# Does a slow melt temperature oscillation modulate the growth rate as much as a fast one?

## Question

I am estimating growth-rate oscillations for a crystal pulled from an indium antimonide melt. The temperature at the outer edge of a conductive melt layer of thickness $\delta$ oscillates with amplitude $\theta$ = 0.2 K at $f$ = 0.1 Hz. For the amplitude of the growth rate I have

$$|v_0|=\frac{k\theta}{\rho_s L}\left|\frac{q}{\sinh q\delta}\right|,\qquad q=\sqrt{\frac{i\omega}{\alpha}},\qquad \omega=2\pi f .$$

In place of the real material I use a model semiconductor with these assumed round parameters:

| Quantity | Symbol | Assumed value |
|---|---|---|
| Thermal conductivity of the melt | $k$ | 10 W/(m K) |
| Thermal diffusivity of the melt | $\alpha$ | 6 mm²/s |
| Thermal conductivity of the crystal | $k_s$ | 5 W/(m K) |
| Thermal diffusivity of the crystal | $\alpha_s$ | 3 mm²/s |
| Density of the crystal | $\rho_s$ | 6000 kg/m³ |
| Latent heat per mass | $L$ | 200 kJ/kg |
| Thickness of the melt layer | $\delta$ | 2 mm |
| Distance from the interface to a plane of fixed temperature in the crystal | $\ell$ | 20 mm |
| Mean temperature gradient in the melt | $G$ | 2 K/mm |
| Pulling speed | $V$ | 0.5 µm/s |

Does the crystal melt back during part of each cycle? And if the same temperature amplitude came at 0.0001 Hz, could I still use this formula, which contains neither $G$ nor the conductivity of the crystal?

## Answer

At 0.1 Hz your formula overestimates the amplitude by 1.1 %, and the crystal does melt back. At 0.0001 Hz it overestimates the amplitude by a factor of 14.7 and predicts a melt-back that the model does not have. All numbers here belong to your assumed model and are not properties of indium antimonide.

I will first set up the problem, then go through a **wrong** attempt at the low frequency, and then mend it.

### Premises and conventions

Take one dimension, with $z$ fixed in the furnace and pointing from the crystal into the melt. The flat interface is at $z=s(t)$, with mean position $z=0$. The crystal is withdrawn towards negative $z$ at the constant speed $V$, so the growth rate is $V+\dot s$. Melt-back means that this rate is negative.

The interface is at the melting point $T_m$ during both growth and melting. The material parameters are constant. Heat moves by conduction in both phases, and the model omits the heat carried by the translation of the crystal and by the flow that feeds it.

Both outer planes are fixed in the furnace. The temperature is $T_m+G\delta+\theta\cos\omega t$ at $z=\delta$ and $T_m-G_s\ell$ at $z=-\ell$, where $G_s$ is the mean gradient in the crystal.

The latent heat released equals the heat conducted away through the crystal minus the heat arriving from the melt. This is the Stefan condition,

$$\rho_sL\,(V+\dot s)=k_s\,\partial_zT_s-k\,\partial_zT_l\qquad\text{at } z=s, \tag{1}$$

with $T_s$ the temperature of the crystal and $T_l$ that of the melt. Without the oscillation both profiles are straight, and

$$\rho_sLV=k_sG_s-kG, \tag{2}$$

which gives $G_s$ = 4.12 K/mm. With the oscillation, write

$$T_l=T_m+Gz+\mathrm{Re}\,[u(z)e^{i\omega t}],\qquad T_s=T_m+G_sz+\mathrm{Re}\,[w(z)e^{i\omega t}],$$

and $s=\mathrm{Re}\,[\xi e^{i\omega t}]$. The complex amplitude of the growth rate is $v=i\omega\xi$. The heat equations become

$$u''=q^2u,\qquad w''=p^2w,\qquad p=\sqrt{i\omega/\alpha_s}, \tag{3}$$

where both square roots have positive real part, and the outer conditions are $u(\delta)=\theta$ and $w(-\ell)=0$.

We work to first order in $\theta$, taking $|\xi|$ small compared with $\delta$, $\ell$, $1/|q|$ and $1/|p|$. The mean gradients are the same at $z=s$ as at $z=0$, so subtracting (2) from (1) leaves

$$\rho_sL\,v=k_s\,w'(0)-k\,u'(0). \tag{4}$$

### The wrong attempt

**The following argument is wrong at low frequency, and so is its conclusion.**

"The interface is at the melting point, so the temperature there does not oscillate. The crystal then lies between two fixed temperatures, and its heat flux is constant:

$$u(0)=0,\qquad w(z)=0. \tag{W1}$$

The solution of (3) in the melt is $u=\theta\sinh(qz)/\sinh(q\delta)$. Inserting it in (4) gives

$$v_0=-\frac{k\theta}{\rho_sL}\,\frac{q}{\sinh q\delta}. \tag{W2}$$

At 0.0001 Hz we have $|q|\delta$ = 0.0205, so we may replace $\sinh q\delta$ by $q\delta$:

$$v_0\to-\frac{k\theta}{\rho_sL\,\delta}. \tag{W3}$$

The amplitude thus levels off at 0.833 µm/s, however slow the oscillation. This exceeds the pulling speed of 0.5 µm/s. The growth rate is negative for the fraction $\arccos(V/|v_0|)/\pi$ of the period, so at 0.0001 Hz the crystal melts back for 29.5 % of every cycle."

### The symptom

Integrate the growth rate to find where the interface goes. The attempt implies a displacement amplitude

$$|\xi_0|=\frac{|v_0|}{\omega}\to\frac{k\theta}{\rho_sL\,\delta\,\omega},$$

which diverges as $\omega\to0$ although the temperature amplitude stays fixed.

At 0.0001 Hz this displacement is 1.33 mm, in a layer 2 mm thick. At that distance into the melt the mean temperature is $G|\xi_0|$ = 2.65 K above the melting point. The oscillating part of the attempt's profile is at most $\theta$ = 0.2 K, because $|\sinh qz|$ increases with $z$, so it cannot make up the difference. The attempt started from an interface at $T_m$ and ends with one that stands in superheated melt.

The case of zero frequency shows what should happen. Raise the edge temperature by $\theta$ and leave it there. According to (W3), the interface would retreat at a constant speed for ever. Yet (1) has a steady solution with straight profiles and a shifted interface at $s=\xi_{\rm st}$:

$$\rho_sLV=\frac{k_sG_s\ell}{\ell+\xi_{\rm st}}-\frac{k\,(G\delta+\theta)}{\delta-\xi_{\rm st}}. \tag{5}$$

Expanding to first order and using (2) gives

$$\xi_{\rm st}=-\frac{k\theta}{\delta K_0},\qquad K_0=\frac{kG}{\delta}+\frac{k_sG_s}{\ell}. \tag{6}$$

In this state the interface has retreated by 90.7 µm, and the growth rate is again $V$. Solving (5) without expansion gives 90.2 µm. A constant temperature offset therefore changes the *position* of the interface and leaves the steady growth rate unchanged. A correct $v$ has to vanish as $\omega\to0$, and (W3) does not.

### The faulty line

The fault is in (W1). The melting point is fixed at the moving interface $z=s$, whereas (W1) fixes it at $z=0$. Setting $T_l=T_s=T_m$ at $z=s$ and keeping first-order terms gives

$$u(0)=-G\xi,\qquad w(0)=-G_s\xi. \tag{7}$$

So (W1) drops two effects. When the interface retreats, the melt layer thickens and delivers less heat. At the same time the conduction path through the crystal shortens and removes more heat. Both changes oppose the retreat.

For a given displacement these two flux changes stay finite as $\omega\to0$, while the latent-heat term $i\omega\rho_sL\xi$ that the attempt keeps goes to zero. The attempt's check that $|q|\delta$ is small shows that the melt profile is nearly straight. It does not test whether the interface stays put.

### The mended derivation

The solutions of (3) that satisfy (7) and the outer conditions are

$$u=\frac{\theta\sinh qz-G\xi\,\sinh q(\delta-z)}{\sinh q\delta},\qquad w=-G_s\xi\,\frac{\sinh p(z+\ell)}{\sinh p\ell}.$$

Their gradients at $z=0$ are

$$u'(0)=\frac{\theta q}{\sinh q\delta}+G\xi\,q\coth q\delta,\qquad w'(0)=-G_s\xi\,p\coth p\ell .$$

Insert these in (4), put $v=i\omega\xi$, and collect the terms in $\xi$:

$$\left[i\omega\rho_sL+K(\omega)\right]\xi=-\frac{k\theta q}{\sinh q\delta}, \tag{8}$$

$$K(\omega)=kG\,q\coth q\delta+k_sG_s\,p\coth p\ell .$$

Here $K$ is the restoring heat flux per unit displacement, with one term from the melt and one from the crystal. Solving for $\xi$ and multiplying by $i\omega$ gives

$$\boxed{\,v=-\frac{k\theta}{\rho_sL}\,\frac{q}{\sinh q\delta}\;\frac{1}{1+\varepsilon},\qquad \varepsilon=\frac{K(\omega)}{i\omega\rho_sL}\,} \tag{9}$$

Thus $v_0=(1+\varepsilon)\,v$, and $\varepsilon$ is the complex relative error of your formula. **Under the premises above, your formula requires $|\varepsilon|\ll1$.**

**High frequency.** Both hyperbolic cotangents tend to 1, so $K$ grows as $\omega^{1/2}$ and $|\varepsilon|$ falls as $\omega^{-1/2}$. Your formula is recovered.

**Low frequency.** Since $q\coth q\delta\to1/\delta$ and $p\coth p\ell\to1/\ell$, we have $K\to K_0$. Equation (8) then gives $\xi\to\xi_{\rm st}$, in agreement with the separate steady calculation (6), and

$$|v|\simeq\omega\,|\xi_{\rm st}|,\qquad \varepsilon\simeq\frac{1}{i\omega\tau},\qquad \tau=\frac{\rho_sL}{K_0}. \tag{10}$$

The growth-rate amplitude vanishes in proportion to the frequency, which removes the symptom. In your model $\tau$ = 109 s, so this limiting form of $|\varepsilon|$ reaches 1 at $1/(2\pi\tau)$ = 0.00146 Hz.

**Sign of the error.** With $x=\delta\sqrt{2\omega/\alpha}$,

$$q\coth q\delta=\frac{x}{2\delta}\,\frac{(\sinh x+\sin x)+i\,(\sinh x-\sin x)}{\cosh x-\cos x}.$$

For $x>0$ we have $\sinh x>|\sin x|$ and $\cosh x>\cos x$, so the real and imaginary parts are both positive. The same holds for $p\coth p\ell$. With positive $G$ and $G_s$ it follows that $\mathrm{Re}\,\varepsilon>0$ and $\mathrm{Im}\,\varepsilon<0$. Hence $|1+\varepsilon|>1$, and your formula overestimates the amplitude at every frequency in this model. The mended oscillation leads $v_0$ by the phase $\varphi=-\arg(1+\varepsilon)$, which lies between zero and a quarter of a cycle.

### The size of the error

For $\theta$ = 0.2 K, equations (W2) and (9) give:

| $f$ (Hz) | $\lvert v_0\rvert$ (µm/s) | Mended $\lvert v\rvert$ (µm/s) | Ratio $\lvert 1+\varepsilon\rvert$ | Lead $\varphi$ (degrees) | Mended $\lvert\xi\rvert$ (µm) |
|---|---|---|---|---|---|
| 0.1 | 0.833 | 0.824 | 1.011 | 1.26 | 1.31 |
| 0.01 | 0.833 | 0.800 | 1.042 | 8.79 | 12.7 |
| 0.001 | 0.833 | 0.464 | 1.80 | 54.6 | 73.8 |
| 0.0001 | 0.833 | 0.0568 | 14.7 | 85.9 | 90.4 |

In every row the mended displacement is less than a twentieth of each of $\delta$, $\ell$, $1/|q|$ and $1/|p|$, consistent with the premise of the linearisation.

**At 0.1 Hz**, $|\varepsilon|$ = 0.0246. The melt contributes a term of modulus 0.0134 to $\varepsilon$, and the crystal one of modulus 0.0125. To first order in $\varepsilon$ the amplitude error is $\mathrm{Re}\,\varepsilon$, while the imaginary part shifts the phase. Your formula is 1.1 % too high. The mended amplitude of 0.824 µm/s still exceeds $V$, and the crystal melts back for 29.2 % of each cycle.

**At 0.0001 Hz**, the attempt is too high by a factor of 14.7, within one percent of the limiting value $1/(\omega\tau)$ = 14.6 from (10). The melt term supplies 90.7 % of $K_0$ and the crystal term the rest, so most of this error comes from ignoring the changing thickness of the melt layer.

Between these two frequencies, the mended amplitude passes through $V$ at 0.00113 Hz. At 0.0001 Hz the growth rate swings between 0.443 and 0.557 µm/s, so the model crystal grows throughout the cycle.

The frequency $f$ is varied in the figure, which compares $|v_0|$ with the mended $|v|$ at fixed $\theta$ = 0.2 K and your assumed parameters; an amplitude above the line $V$ = 0.5 µm/s means melt-back. The two curves nearly coincide at high frequency. Well below $1/(2\pi\tau)$ = 0.00146 Hz the mended amplitude lies under $V$ and falls in proportion to $f$, while your formula stays at 0.833 µm/s.

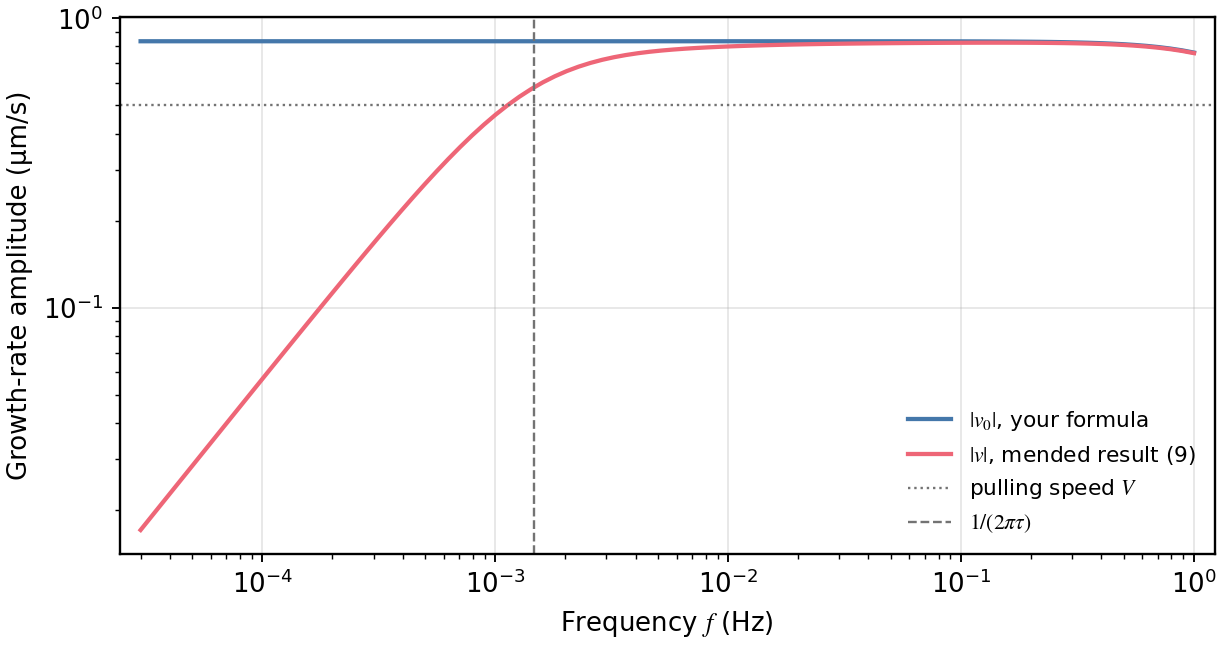

